Anomalous exponents of the momentum distribution and the tunnelling density of states

1. Beside "interacting fermions on a line": the premises

Take spinless fermions at zero temperature on a ring of length L, with L → ∞ at the end. Set ħ = 1 until comment 11, and measure the energy ω from the chemical potential. Split the field as ψ = exp(ik_F x)ψ_R + exp(−ik_F x)ψ_L. Each branch has a linear dispersion of slope ±v_F, continued without bound and filled below the Fermi level.

The interaction is ½∬V(x − y)ρ(x)ρ(y) dx dy, where ρ = ρ_R + ρ_L is the smooth density measured from its mean. The model has no backscattering or umklapp term. The Fourier transform V_q is even, non-negative and finite at q = 0; comment 5 fixes its shape.

We want the occupation n(k) of right-moving states near k_F, and the tunnelling density of states ν(ω), the local spectral weight for adding (ω > 0) or removing (ω < 0) one fermion.

2. Beside "the densities are bosons": where the commutator comes from

Let c_k annihilate a right mover, and put ρ_q = Σ_k c†_k c_(k+q) with q > 0. The commutator [ρ_q, ρ†_q] is the sum over k of the occupation at k minus that at k + q. This sum telescopes to the number of states in an interval q deep in the filled sea, Lq/2π. Hence b_q = √(2π/Lq) ρ_q is a boson operator. With d_q its left-moving counterpart, and all sums over q > 0,

ρ(x) = Σ √(q/2πL) [(b_q + d†_q) exp(iqx) + h.c.].  (1)

Each boson carries kinetic energy v_F q. The fermion obeys [b_q, ψ_R(x)] = −√(2π/Lq) exp(−iqx) ψ_R(x), and the bosonisation identity reproduces this commutator with an exponential:

ψ_R(x) = F (2πα)^(−1/2) exp Φ(x),
Φ(x) = Σ √(2π/Lq) exp(−αq/2) [b_q exp(iqx) − h.c.].  (2)

Here α → 0⁺ is a regulator. The unitary Klein factor F lowers the particle number and cancels against F† in the correlators below. Phases and energies that depend on the particle numbers scale as 1/L and vanish in the limit.

3. Beside "a Bogoliubov rotation": the meaning of K

Insert (1) into the interaction and write g_q = V_q/2π. Up to a constant,

H = Σ q [(v_F + g_q)(b†_q b_q + d†_q d_q) + g_q (b_q d_q + h.c.)].

Substitute b_q = B_q cosh θ_q − D†_q sinh θ_q and d_q = D_q cosh θ_q − B†_q sinh θ_q, which preserves the commutators. The pair terms acquire the coefficient q[g_q cosh 2θ_q − (v_F + g_q) sinh 2θ_q], which vanishes for tanh 2θ_q = g_q/(v_F + g_q). The remaining coefficient, q[(v_F + g_q) cosh 2θ_q − g_q sinh 2θ_q], is the mode energy ε_q. Therefore

K_q ≡ exp(−2θ_q) = (1 + V_q/πv_F)^(−1/2),  ε_q = v_F q/K_q.  (3)

Without an index, K and θ denote the values at q → 0, and u = v_F/K is the sound velocity. In this convention repulsion means K < 1 and θ > 0. The ground state is the vacuum of B and D.

4. Beside "the average is Gaussian": why two weights appear

After the rotation, the bracket in (2) reads

cosh θ_q [B_q exp(iqx) − h.c.] + sinh θ_q [D_q exp(−iqx) − h.c.].

Adding a right mover thus excites modes running in both directions. For X and Y linear in the bosons, the vacuum obeys ⟨exp X exp Y⟩ = exp(⟨XY⟩ + ½⟨X²⟩ + ½⟨Y²⟩). Take X = Φ(x,t) and Y = −Φ(0,0), let each annihilator evolve with exp(−iε_q t), and replace Σ 2π/Lq by ∫dq/q. Then C(x,t) = ⟨ψ_R(x,t)ψ†_R(0,0)⟩ is

C(x,t) = (2πα)⁻¹ exp(−S),
S = ∫₀^∞ (dq/q) exp(−αq) [cosh²θ_q (1 − exp(iqx − iε_q t)) + sinh²θ_q (1 − exp(−iqx − iε_q t))].  (4)

Exchanging ψ and ψ† reverses the sign of Φ and leaves the Gaussian average unchanged. So ⟨ψ†_R(x,t)ψ_R(0,0)⟩ is the same function, and ν(−ω) = ν(ω).

5. Beside "introduce a cutoff": there are two lengths

The regulator α goes to zero, whereas the interaction has a finite length Λ. By (3), θ_q and V_q determine each other, so we may fix the shape of the interaction by the premise

sinh²θ_q = sinh²θ exp(−Λq).

At t = 0 use cosh²θ_q = 1 + sinh²θ_q. The bracket in (4) becomes (1 − exp(iqx)) + 2 sinh²θ_q (1 − cos qx). Both parts follow from

∫₀^∞ (dq/q) exp(−αq)(1 − exp(iqx)) = ln(1 − ix/α),

whose two sides vanish at x = 0 and have equal x-derivatives. The second part needs the real part of this formula, with α replaced by Λ. The result is

C(x,0) = [i/(2π(x + i0))] (1 + x²/Λ²)^(−η/2),
η = 2 sinh²θ = (K + 1/K − 2)/2.  (5)

The first factor is the free correlator. The second equals 1 at x = 0, which preserves the anticommutator, and decays as |x|^(−η) at large distance.

6. Beside "the Fermi step disappears": the origin of ½

Put p = k − k_F, so that n = ∫dx exp(ipx) C(x,0). Use 1/(x + i0) = P(1/x) − iπδ(x), with P the principal value. The delta function supplies ½, and the principal value selects the odd part of exp(ipx):

n − ½ = −(1/π) ∫₀^∞ (dx/x) sin(px) (1 + x²/Λ²)^(−η/2).  (6)

For η = 0 the integral is (π/2) sgn p, which gives the Fermi step. For η > 0 the integrand is bounded at large x by a multiple of x^(−1−η). Dominated convergence then makes the integral vanish as p → 0. Thus n is continuous at k_F, and the quasiparticle residue, defined as the jump, is zero.

7. Beside "n(k) follows a power law": the condition η < 1

For p ≠ 0 we may differentiate (6) under the integral, because the resulting cosine integral converges uniformly away from p = 0 by Dirichlet's test. That integral is Basset's representation of the modified Bessel function of the second kind, 𝒦_μ. With z = |p|Λ and μ = (η − 1)/2,

dn/dp = −Λ (z/2)^μ 𝒦_μ(z)/[√π Γ(η/2)].  (7)

For small z and μ ≠ 0, 𝒦_μ(z) ≈ ½Γ(|μ|)(z/2)^(−|μ|). The sign of μ therefore decides the behaviour.

For 0 < η < 1, μ is negative and the slope diverges as z^(η−1). Integrating from p = 0, where n = ½, gives the leading term

n − ½ ≈ −A sgn(k − k_F) |(k − k_F)Λ|^η,
A = Γ((1 − η)/2)/[2^η √π η Γ(η/2)].  (8)

As η → 0, A tends to ½ and the step returns.

For η = 1, 𝒦₀(z) ≈ ln(1/z) gives n − ½ ≈ −(pΛ/π) ln(1/z).

For η > 1 the powers of z in (7) cancel, and the leading term is linear: n − ½ ≈ −pΛ Γ(μ)/[2√π Γ(η/2)]. By (5), the anomalous power leads in the range 2 − √3 < K < 1.

8. Beside "transform in time": the exponent without a constant velocity

At x = 0 the two weights in (4) add:

S(t) = ∫₀^∞ (dq/q) exp(−αq) w(q) [1 − exp(−iε_q t)],  (9)

with w(q) = cosh 2θ_q. Write C(0,t) = ∫₀^∞ ν₊(ω) exp(−iωt) dω. The spectral decomposition makes ν₊ non-negative, and zero for ω < 0. Left movers contribute equally, and mixed terms vanish because each branch conserves its particle number. Hence ν = 2ν₊ for ω > 0.

Differentiating C = (2πα)⁻¹ exp(−S) gives

i dC/dt = C ∫₀^∞ (dq/q) exp(−αq) w(q) ε_q exp(−iε_q t).

In frequency this product is a convolution. Since ε_q ≥ v_F q, small ω restricts it to small q, where ε_q increases with q and can serve as the integration variable. For α → 0,

ω ν₊(ω) = ∫₀^ω W(ε) ν₊(ω − ε) dε,  W = w(q) d(ln q)/d(ln ε).

Because ε_q = uq[1 + O(Λq)], we have W(ε) = w(0) + O(ε). Define N(ω) = ∫₀^ω ν₊(ε) dε. As ν₊ is non-negative, the convolution lies between N times the least and N times the greatest value of W on the interval. Therefore

ω N′/N = w(0) + O(ω).

Integration gives N ∝ ω^w(0) [1 + O(ω)], and the same equation then gives N′. With the symmetry from comment 4,

ν(ω) ∝ |ω|^(w(0) − 1) as ω → 0.  (10)

In the bulk, w(0) − 1 = cosh 2θ − 1 = 2 sinh²θ = η. So ν ∝ |ω|^η for |ω| ≪ u/Λ, with the exponent of (5) and without the restriction η < 1.

9. Beside "at an open end": amplitudes add before they are squared

Confine the fermions to 0 ≤ x ≤ L by hard walls. A standing wave sin kx has one annihilation operator for both directions, so ψ_L(x) = −ψ_R(−x). The system is a single right-moving field on a ring of length 2L. Equation (2) holds with L replaced by 2L, and q runs over positive multiples of π/L. The smooth density is

ρ_R(x) + ρ_R(−x) = Σ √(q/πL) (b_q + b†_q) cos qx.

Take as a premise that each cosine component interacts with the same V_q as before. Since cos²qx integrates to L/2,

H = Σ q [v_F b†_q b_q + ½g_q (b_q + b†_q)²].

The substitution b_q = B_q cosh θ_q − B†_q sinh θ_q removes the pair terms under the same condition as in comment 3, so (3) still holds. The bracket in (2) becomes

B_q [cosh θ_q exp(iqx) + sinh θ_q exp(−iqx)] − h.c.

Both amplitudes now multiply the same boson. The autocorrelation of ψ_R at position x has the form (9), with their squared sum as weight:

w(q,x) = |cosh θ_q exp(iqx) + sinh θ_q exp(−iqx)|² = cosh 2θ_q + sinh 2θ_q cos 2qx.

Define ν here as the smooth part of the local spectral weight, without the terms carrying exp(±2ik_F x). At fixed x, w(0,x) = exp 2θ = 1/K, and (10) gives

ν ∝ |ω|^η_end,  η_end = 1/K − 1.  (11)

This requires |ω| ≪ u/Λ and also |ω| ≪ u/(2x), so that cos 2qx stays near 1. If instead x → ∞ at fixed t, the cosine term drops out of (9) by the Riemann–Lebesgue lemma, and the bulk correlator returns. The limits ω → 0 and x → ∞ therefore do not commute.

For K = 1 − δ with small δ, the leading terms are η ≈ δ²/2 and η_end ≈ δ. The end exponent is of first order in the interaction, and the bulk exponent of second order.

10. Beside "divide by M": each species holds a share of the charge mode

Take M species with equal v_F and k_F, interacting through their total density. Make an orthogonal transformation among their bosons, with the charge mode chosen as the sum over species divided by √M. The total density is √M times the density of this mode. Thus V_q becomes MV_q for the charge mode, and

K = (1 + MV₀/πv_F)^(−1/2),  u = v_F/K.  (12)

The shape premise of comment 5 now refers to this mode. The M − 1 neutral modes stay free, with θ = 0 and w = 1.

The field Φ of one species contains the charge mode with amplitude 1/√M. By orthogonality, the squared neutral amplitudes sum to 1 − 1/M. Independent modes add in S with these squared amplitudes as shares. At equal times the free factor in (5) is therefore unchanged, and sinh²θ is divided by M.

Each mode also adds its own term to W. Its velocity drops out at ε → 0, where d(ln q)/d(ln ε) → 1. If w_c is the charge-mode weight at q = 0, the exponent in (10) is w_c/M + (1 − 1/M) − 1 = (w_c − 1)/M. Hence

η = (K + 1/K − 2)/(2M),  η_end = (1/K − 1)/M.  (13)

Equations (6) to (8) hold with this η. The condition η < 1 becomes K > M + 1 − √(M² + 2M). Eliminating K from (13) relates the two exponents without reference to the interaction strength:

η = Mη_end²/[2(1 + Mη_end)].

11. Beside "for example": a model mirror twin boundary

Model a mirror twin boundary in monolayer MoSe₂ as a line obeying the premises above and terminated by a hard wall. Assume one spin-degenerate band, so that M = 2. Assume also ħv_F = 0.2 eV nm, V₀ = 2 eV nm and Λ = 2 nm. The results belong to this model and are not measured properties of MoSe₂.

With ħ restored, (12) gives K = (1 + MV₀/πħv_F)^(−1/2) = 0.368 and u/v_F = 2.71. Then (13) gives

η = 0.271,  η_end = 0.857.

The bulk law for ν applies well below ħu/Λ = 271 meV. At a distance of 10 nm from the end, the end law applies well below ħu/(2x) = 27.1 meV. According to these power laws, lowering |ω| by a factor of ten multiplies ν by 0.536 in the bulk and by 0.139 near the end.

Since K exceeds the threshold 0.172, the anomalous power leads in n(k), with A = 0.608. At k − k_F = 0.005 nm⁻¹, the leading term (8) gives n = 0.325, and integration of the full slope (7) gives n = 0.327. Because (6) is odd in p, the occupation at the same distance below k_F is 0.673. Without interaction these two occupations would be 0 and 1.

The plot below shows n(k) for η = 0.271 and Λ = 2 nm, comparing the integral of the full slope (7) with the leading term (8) and the free Fermi step. The interaction replaces the jump by a continuous curve that passes through ½ at k_F with infinite slope. The leading term follows the full result close to k_F and increasingly overestimates |n − ½| farther away.

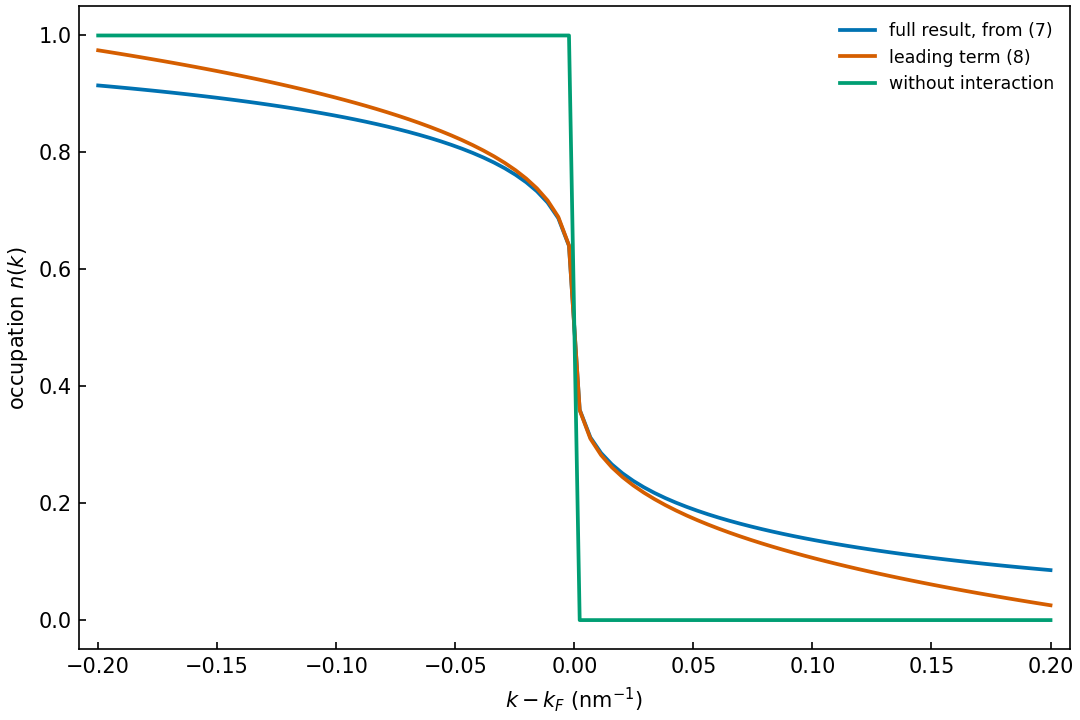

